\section{Second-neighbour coupling in the graded transfer array}

Let $N$ parallel, lossless single-mode guides have equal propagation constants $\beta$, and let $\kappa_n$ couple guide $n$ to guide $n+1$. With
\begin{equation}
\kappa_n=\kappa_0\sqrt{n(N-n)},\qquad n=1,\dots,N-1,
\label{eq:profile}
\end{equation}
all light launched into guide 1 leaves from guide $N$ after the length $L=\pi/(2\kappa_0)$. This result assumes that each guide couples to its nearest neighbours alone. Here that assumption is dropped. The result is a phase shift linear in the second-neighbour coupling and a power deficit quadratic in it.

\subsection{Where the assumption enters}

Fields vary as $e^{i(\beta z-\omega t)}$, and $|a_n|^2$ is the power in guide $n$. The guide modes are taken as orthogonal. After the common factor $e^{i\beta z}$ is removed, the amplitudes obey
\begin{equation}
\frac{d\mathbf a}{dz}=iH\mathbf a,\qquad H_{n,n+1}=H_{n+1,n}=\kappa_n ,
\label{eq:cmt}
\end{equation}
and all other entries of $H$ vanish. This last statement is the assumption under study.

It makes $H$ an angular-momentum matrix. Put $J=(N-1)/2$ and assign to guide $n$ the state with $J_z$ eigenvalue $m=J+1-n$, in units where $\hbar=1$. Guide 1 then has $m=J$ and guide $N$ has $m=-J$. The standard ladder elements give
\begin{equation}
(J_x)_{n,n+1}=\tfrac12\sqrt{(J+m)(J-m+1)}=\tfrac12\sqrt{n(N-n)},
\end{equation}
so that $H=2\kappa_0J_x$. Propagation over $z$ is a rotation by the angle $2\kappa_0z$ about the $x$ axis. At $z=L$ the angle is $\pi$, and
\begin{equation}
e^{i\pi J_x}\,|m\rangle=i^{\,N-1}\,|-m\rangle .
\label{eq:mirror}
\end{equation}
Guide $k$ is therefore imaged onto guide $N+1-k$, and guide 1 onto guide $N$.

For even $N$ the largest coupling sits at $n=N/2$ and equals $\kappa_{\max}=\kappa_0N/2$. Hence
\begin{equation}
L=\frac{\pi}{2\kappa_0}=\frac{\pi N}{4\kappa_{\max}} .
\label{eq:length}
\end{equation}

\subsection{What replaces the missing entries}

Let two guides at centre distance $s$ couple with strength
\begin{equation}
\kappa(s)=A\,e^{-s/\ell},
\label{eq:decay}
\end{equation}
where $\ell$ is the decay length of the coupling and $A$ is the prefactor of the law. The same law is taken to hold for guides $n$ and $n+2$, with the guide between them leaving it unchanged. The diagonal entries stay equal, so the guides remain synchronous.

The guides lie side by side in one plane, so the distance from guide $n$ to guide $n+2$ is the sum of two neighbour distances. The exponentials multiply, and the new entries are
\begin{equation}
V_{n,n+2}=V_{n+2,n}=\frac{\kappa_n\kappa_{n+1}}{A}.
\label{eq:second}
\end{equation}
With the profile \eqref{eq:profile} these are matrix elements of squared ladder operators:
\begin{equation}
V=\frac{\kappa_0^2}{A}\left(J_+^2+J_-^2\right)=\frac{2\kappa_0^2}{A}\left(J_x^2-J_y^2\right).
\label{eq:V}
\end{equation}

The small parameter for even $N$ is
\begin{equation}
\rho=\frac{\kappa_{\max}}{A}=e^{-s_{\min}/\ell},
\label{eq:rho}
\end{equation}
where $s_{\min}$ is the smallest centre distance. It also equals the ratio $\kappa(2s_{\min})/\kappa(s_{\min})$. From $\kappa_{\max}=\kappa_0N/2$ follows $\kappa_0/A=2\rho/N$.

\subsection{First correction}

To first order in $V$ the propagator over the unchanged length $L$ is
\begin{equation}
e^{i(H+V)L}\approx e^{iHL}\,(1+iW),\qquad
W=\int_0^L e^{-iHz}\,V\,e^{iHz}\,dz .
\label{eq:dyson}
\end{equation}
The rotation leaves $J_x$ unchanged and turns $J_y$ into $J_y\cos\theta+J_z\sin\theta$ with $\theta=2\kappa_0z$. Over $0\le\theta\le\pi$ the averages of $\cos^2\theta$ and $\sin^2\theta$ are both $1/2$, and the average of $\sin\theta\cos\theta$ is zero. Therefore
\begin{equation}
W=\frac{2\kappa_0^2L}{A}\left[J_x^2-\tfrac12\left(J_y^2+J_z^2\right)\right]
=\frac{\pi\rho}{N}\left[3J_x^2-J(J+1)\right].
\label{eq:W}
\end{equation}
The last step uses $J_x^2+J_y^2+J_z^2=J(J+1)$ and $\kappa_0^2L/A=\pi\rho/N$.

Two matrix elements of $W$ determine the answer. In the state of guide 1, $\langle J_x^2\rangle=J/2$, so the transferred amplitude acquires the phase
\begin{equation}
\varphi=W_{11}=-\frac{\pi\rho\,(N-1)(N-2)}{4N}
\label{eq:phase}
\end{equation}
relative to the ideal array. This is the correction linear in $\rho$, and by itself it moves no power.

The other element links guide 1 to guide 3 through the part $J_-^2/4$ of $J_x^2$. Two successive lowering steps from $m=J$ contribute the factors $\sqrt{2J}$ and $\sqrt{2(2J-1)}$. This gives
\begin{equation}
W_{31}=\frac{3\pi\rho}{2N}\sqrt{\frac{(N-1)(N-2)}{2}} .
\label{eq:leak}
\end{equation}
All other elements in the first column of $W$ vanish. By \eqref{eq:mirror} the amplitude in state 3 appears at the output in guide $N-2$.

The total power is conserved because $H+V$ is real and symmetric. The deficit in guide $N$ equals the power in the other guides, which to lowest order is $|W_{31}|^2$:
\begin{equation}
1-P_N\approx\frac{9\pi^2}{8}\,\frac{(N-1)(N-2)}{N^2}\,\rho^2 .
\label{eq:loss}
\end{equation}

\subsection{Why the next term is of fourth order}

Now let the law \eqref{eq:decay} act between all pairs, and call the full coupling matrix $M(\rho)$. At fixed $\kappa_0$, an entry linking guides $k$ steps apart is proportional to $\rho^{k-1}$. Let $S$ be the diagonal matrix with entries $(-1)^n$. It multiplies such an entry by $(-1)^k$, so
\begin{equation}
S\,M(\rho)\,S=-M(-\rho),\qquad
S\,e^{iM(\rho)L}\,S=\left[e^{iM(-\rho)L}\right]^* .
\label{eq:even}
\end{equation}
The star denotes complex conjugation, and the second relation uses that $M$ is real. The moduli of all propagator elements are thus even in $\rho$, and the term after \eqref{eq:loss} is of order $\rho^4$. Third-neighbour couplings enter the amplitudes at order $\rho^2$, so they leave the coefficient in \eqref{eq:loss} unchanged.

\subsection{Size in the ten-guide array}

Take a model array of ten silicon rib guides whose smallest permitted gap is 150~nm, and place this gap at the centre. The model has an assumed rib width of 450~nm, an assumed decay length $\ell=200$~nm and an assumed coupling $\kappa_{\max}=500$~cm$^{-1}$ at the smallest gap. The numbers below belong to this model.

The centre distance is rib width plus gap, so $s_{\min}=600$~nm and $\rho=0.0498$. Equation \eqref{eq:length} gives $L=157$~$\mu$m, with $\kappa_0=100$~cm$^{-1}$.

The gaps follow from \eqref{eq:decay} as $g_n=g_{\min}+\ell\ln(\kappa_{\max}/\kappa_n)$. The table lists them for the first half of the array. The second half follows from $\kappa_n=\kappa_{N-n}$.

\begin{center}
\begin{tabular}{cccc}
$n$ & $\kappa_n$ (cm$^{-1}$) & $g_n$ (nm) & $V_{n,n+2}$ (cm$^{-1}$)\\
\hline
1 & 300 & 252 & 11.9\\
2 & 400 & 195 & 18.3\\
3 & 458 & 167 & 22.4\\
4 & 490 & 154 & 24.4\\
5 & 500 & 150 & 24.4
\end{tabular}
\end{center}

The next table compares the lowest-order formulas with the matrix exponential at the same length. The middle column keeps first and second neighbours. The last column keeps all pairs under \eqref{eq:decay}.

\begin{center}
\begin{tabular}{lccc}
Quantity & Lowest order & Second neighbours & All pairs\\
\hline
Deficit $1-P_N$ (\%) & 1.98 & 1.94 & 1.95\\
Power in guide 8 (\%) & 1.98 & 1.89 & 1.91\\
Phase $\varphi$ (rad) & −0.282 & −0.282 & −0.283
\end{tabular}
\end{center}

The assumption of nearest-neighbour coupling thus hides a deficit of 1.9\,\% in the model array when all pairs are kept.

The lowest-order deficit \eqref{eq:loss} is compared in the figure with the matrix exponential for all pairs, as a function of $\rho$ for ten guides at fixed $\kappa_0L=\pi/2$. The curves nearly coincide at the model value $\rho=0.0498$, while towards larger $\rho$ the lowest order increasingly overestimates the deficit.

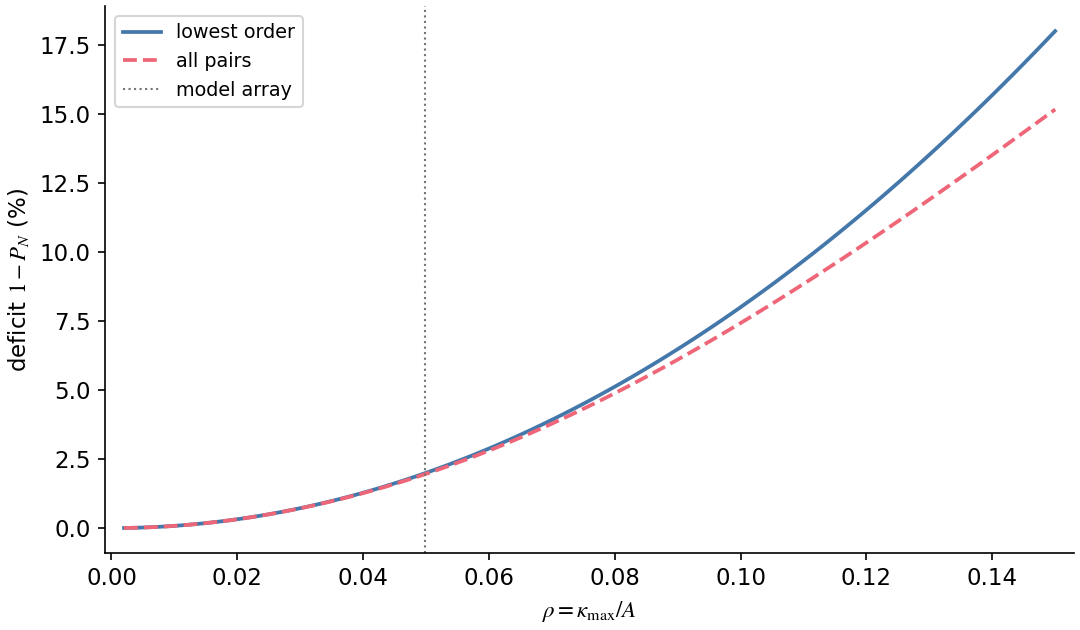

\subsection{Can a different length repair it?}

Let the array end at $L+\delta$. To first order the bracket in \eqref{eq:dyson} becomes $1+iW+i\delta H$. The extra term sends amplitude from state 1 to state 2, with magnitude $\kappa_0\sqrt{N-1}\,|\delta|$. The coupling $W$ sends amplitude to state 3. The two amplitudes end in different guides, so their powers add:
\begin{equation}
1-P_N\approx\frac{9\pi^2}{8}\,\frac{(N-1)(N-2)}{N^2}\,\rho^2+(N-1)\,\kappa_0^2\,\delta^2 .
\label{eq:retune}
\end{equation}
The minimum lies at $\delta=0$. At this order, trimming the length recovers none of the missing power.

Wider gaps do reduce the deficit. Adding the same amount $\Delta g$ to every gap multiplies all $\kappa_n$ by $e^{-\Delta g/\ell}$. The profile \eqref{eq:profile} keeps its shape, and $A$ stays fixed. Inserting $\rho=\pi N/(4AL)$ into \eqref{eq:loss} gives
\begin{equation}
1-P_N\approx\frac{9\pi^4}{128}\,\frac{(N-1)(N-2)}{A^2L^2},
\label{eq:trade}
\end{equation}
where $L$ is now the transfer length of the widened array. Doubling the length divides the lowest-order deficit by four.

For a permitted deficit of 0.5\,\%, \eqref{eq:trade} requires $L=313$~$\mu$m in the model array. The corresponding increase is $\Delta g=138$~nm, which makes the smallest gap 288~nm. The matrix exponential with second neighbours then gives a deficit of 0.497\,\%.

\subsection{Working rule}

For even $N$, evaluate $\rho=e^{-s_{\min}/\ell}$ at the closest pair and insert it into \eqref{eq:loss}. The premises are coplanar, synchronous, lossless guides with orthogonal modes, the profile \eqref{eq:profile}, the exponential law \eqref{eq:decay} for all pairs, and a value of $\rho$ small enough, at the given $N$, for the lowest order to suffice. If the output interferes with a reference path, include the phase \eqref{eq:phase} as well, since it is linear in $\rho$ while the power deficit is quadratic.